# Surface field of a buried oxide precipitate: limits and scaling

## Model and conventions

- Silicon is an isotropic, linear elastic half-space $z\ge 0$ with shear modulus $G$, bulk modulus $K$ and Poisson ratio $\nu$. The surface $z=0$ is traction-free, and $z$ points into the wafer.
- The precipitate is a sphere of radius $a$ centred at depth $h>a$. Freed from the matrix, it would exceed its hole by the linear misfit $\varepsilon$, with $|\varepsilon|\ll1$. The hole has volume $V=4\pi a^3/3$.
- Signs below are for $\varepsilon>0$; a negative misfit reverses them all.
- $r$ is the distance along the surface from the point above the centre, $s=r/h$, and $R^2=r^2+h^2$.
- $u_\perp$ is the outward surface displacement, $u_r$ the radial one, and $e=\varepsilon_{xx}+\varepsilon_{yy}$ the areal strain.

## Dimensional analysis

No load is applied, so a common factor in all moduli drops out. With equal constants in precipitate and matrix, $\nu$ remains. The response is linear in $\varepsilon$ and, for a point source, in $V$:

$$u=\frac{\varepsilon V}{h^2}\,f(s,\nu),\qquad e=\frac{\varepsilon V}{h^3}\,g(s,\nu).$$

## Source strength

In an infinite matrix the outer field is $u=A/R^2$, with $R$ here the distance from the centre, and $\sigma_{RR}=-4GA/R^3$. For a precipitate of bulk modulus $K_i$, continuity of stress at $R=a$ gives

$$3K_i\left(\varepsilon-\frac{A}{a^3}\right)=\frac{4GA}{a^3}\;\Rightarrow\; A=\frac{3K_i}{3K_i+4G}\,\varepsilon a^3 .$$

For $K_i=K$ this is $A=\dfrac{(1+\nu)\,\varepsilon V}{4\pi(1-\nu)}$.

## Free surface

Let $R_{1,2}^2=x^2+y^2+(z\mp h)^2$, $\psi=(z+h)/R_2^3$ and $\kappa=3-4\nu$. Take

$$\mathbf u=A\left[-\nabla\frac1{R_1}-\kappa\nabla\frac1{R_2}-2\kappa\psi\,\hat{\mathbf z}+2z\nabla\psi\right].$$

- Equilibrium: $1/R_1$, $1/R_2$ and $\psi$ are harmonic away from the source. Hence $\nabla\cdot\mathbf u=-4(1-2\nu)A\,\partial_z\psi$ and $\nabla^2\mathbf u=4\nabla(A\,\partial_z\psi)$, so $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$.
- Shear traction at $z=0$: the first term gives $-2GA\,\partial_x\psi$, the others $+2GA\,\partial_x\psi$; likewise for $y$.
- Normal traction at $z=0$: the first term gives $+2GA\,\partial_z\psi$, the others $-2GA\,\partial_z\psi$.

The tractions cancel. At $z=0$ the displacement is $1+\kappa=4(1-\nu)$ times the infinite-medium value. With $\mathbf R$ drawn from the centre to the surface point and equal constants,

$$\mathbf u=\frac{(1+\nu)\varepsilon V}{\pi}\frac{\mathbf R}{R^3},\qquad e=\frac{(1+\nu)\varepsilon V}{\pi}\,\frac{2h^2-r^2}{R^5}.$$

In scaled form, with $u_0=(1+\nu)\varepsilon V/(\pi h^2)$ and $e_0=2u_0/h$,

$$u_\perp=\frac{u_0}{(1+s^2)^{3/2}},\qquad u_r=s\,u_\perp,\qquad e=e_0\,\frac{1-s^2/2}{(1+s^2)^{5/2}} .$$

## Distance and depth: the ratio $s=r/h$

| | $s\ll1$ | $s\gg1$ |
|---|---|---|
| $u_\perp/u_0$ | $1-\tfrac32s^2$ | $s^{-3}\left(1-\tfrac32s^{-2}\right)$ |
| $u_r/u_0$ | $s\left(1-\tfrac32s^2\right)$ | $s^{-2}\left(1-\tfrac32s^{-2}\right)$ |
| $e/e_0$ | $1-3s^2$ | $-\tfrac12s^{-3}\left(1-\tfrac92s^{-2}\right)$ |

Crossovers:

- $s=1/\sqrt2$: $u_r$ peaks at $2u_0/(3\sqrt3)$.
- $s=1$: $u_r=u_\perp$.
- $s=\sqrt2$: $e$ changes from tension to compression.
- $s=2$: compression peaks at $e=-e_0/(25\sqrt5)$.

At fixed $r$, varying $h$ gives the greatest tension at $h=\sqrt{3/2}\,r$. The uplifted volume $\int u_\perp\,2\pi r\,dr=2(1+\nu)\varepsilon V$ does not depend on depth.

$s=r/h$ is varied in the plot of the scaled surface displacements $u_\perp/u_0$ and $u_r/u_0$ and the scaled areal strain $e/e_0$, for equal constants and with $u_0$ and $e_0$ held fixed. The uplift falls steadily from its central value, while the radial displacement rises to a peak and exceeds the uplift beyond $s=1$. The strain changes sign at $s=\sqrt2$, and the compression outside is much weaker than the central tension.

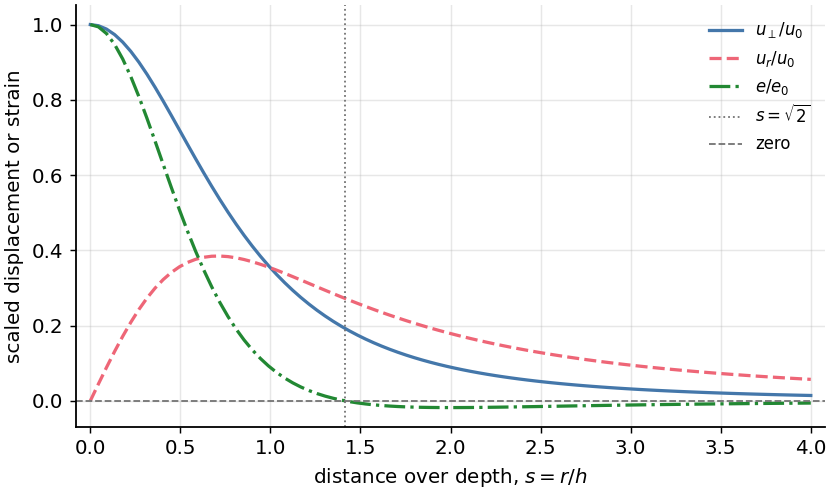

## Poisson ratio

For $0\le\nu\le\tfrac12$ the surface amplitude grows as $1+\nu$, from 1 to $\tfrac32$. The surface enhancement $4(1-\nu)$ falls from 4 to 2. The infinite-medium factor $(1+\nu)/[4(1-\nu)]$ is $\tfrac14(1+2\nu)$ to first order at small $\nu$, and $\tfrac34\left(1-\tfrac83\delta\right)$ to first order in $\delta=\tfrac12-\nu$.

## Size and shape

With equal constants, a finite precipitate is a superposition of centres with kernel $\mathbf R/R^3$. This is the kernel of Newtonian attraction, so by the shell theorem a sphere has no size correction at the surface for any $a<h$.

A thin disc parallel to the surface, of radius $b$ and thickness $t\ll h$, does have one. Integration over rings gives, above its centre,

$$u_\perp=2(1+\nu)\varepsilon t\left(1-\frac{h}{\sqrt{h^2+b^2}}\right).$$

The kernel is divergence-free outside the source, so $e=-\partial u_\perp/\partial h$:

$$e=\frac{2(1+\nu)\varepsilon t\,b^2}{(h^2+b^2)^{3/2}}.$$

- $b\ll h$: the point values for $V=\pi b^2t$, times $1-\tfrac34b^2/h^2$ for $u_\perp$ and $1-\tfrac32b^2/h^2$ for $e$.
- $b\gg h$: $u_\perp=2(1+\nu)\varepsilon t\,(1-h/b)$ and $e=2(1+\nu)\varepsilon(t/b)\left(1-\tfrac32h^2/b^2\right)$.
- Crossover: the leading forms of $u_\perp$ meet at $b=\sqrt2\,h$. At fixed $t$ and $h$, $e$ is greatest there.

## Precipitate stiffness

For $K_i\ne K$ take $a/h\to0$: image strains at the precipitate scale as $A/h^3$, against $A/a^3$ from the misfit. The surface field is then $4(1-\nu)A\,\mathbf R/R^3$.

- Stiff: $A=\varepsilon a^3\left(1-4G/3K_i\right)$ to first order in $G/K_i$.
- Soft: $A=(3K_i/4G)\,\varepsilon a^3\left(1-3K_i/4G\right)$ to second order in $K_i/G$.
- Crossover: $K_i=4G/3$, where $A=\varepsilon a^3/2$.

## Alignment of a second precipitate

Place a small second precipitate, with misfit $\varepsilon_2>0$, volume $V_2$ and the matrix constants, just below the surface. There $\sigma_{zz}=0$, so $\sigma_{xx}+\sigma_{yy}=2G\frac{1+\nu}{1-\nu}e$. The interaction energy $-\int\sigma_{ij}\varepsilon^*_{ij}\,dV$, with $\varepsilon^*_{ij}=\varepsilon_2\delta_{ij}$, becomes

$$W(r)=-2G\,\frac{1+\nu}{1-\nu}\,\varepsilon_2V_2\,e(r).$$

Its minimum is at $r=0$: vertical alignment is favoured. The well depth $|W(0)|$ scales as $h^{-3}$, so it equals $k_BT$ at $h_T=h\,[\,|W(0)|/k_BT\,]^{1/3}$.

## Numbers for silicon

Compiled constants (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa, $C_{44}=$ 79.51 GPa. The isotropic model uses $K=(C_{11}+2C_{12})/3$ and the mean $G$ of

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

With $\nu=(3-2G/K)/[2(3+G/K)]$ this gives $G=$ 66.5 GPa and $\nu=$ 0.223. Replacing the mean by $G_V$ or $G_R$ gives $\nu=$ 0.218 or 0.228; between these, $1+\nu$ shifts by 0.88%.

Assumed precipitate: $a=$ 50 nm, $h=$ 200 nm, $\varepsilon=$ 0.03. With equal constants:

| Quantity | Value |
|---|---|
| Surface enhancement $4(1-\nu)$ | 3.11 |
| Central uplift $u_0$ | 0.153 nm |
| Central areal strain $e_0$ | 0.00153 |
| Radius of sign change $\sqrt2\,h$ | 283 nm |
| Strongest compression, at $r=2h$ | −2.73 × 10⁻⁵ |

- **Depth threshold.** For an assumed tolerance $e_c=$ 10⁻⁴, $e_0=e_c$ at $h_c=a\,[8(1+\nu)\varepsilon/(3e_c)]^{1/3}=$ 496 nm. Shallower precipitates of this size exceed the tolerance.
- **Disc.** For an assumed $b=$ 100 nm at the same depth and volume, the thin-disc formulas multiply $u_0$ by 0.845 and $e_0$ by 0.716.
- **Soft precipitate.** The crossover lies at $K_i=$ 88.6 GPa. An assumed $K_i=$ 40 GPa is on the soft side and multiplies the equal-constant amplitudes by 0.593, at leading order in $a/h$.
- **Alignment.** For an assumed second sphere of radius 2 nm with $\varepsilon_2=\varepsilon$, $|W(0)|=$ 2.01 eV. At an assumed 1000 K, $h_T=$ 571 nm; for a shallower first precipitate of the same size, the well is deeper than $k_BT$.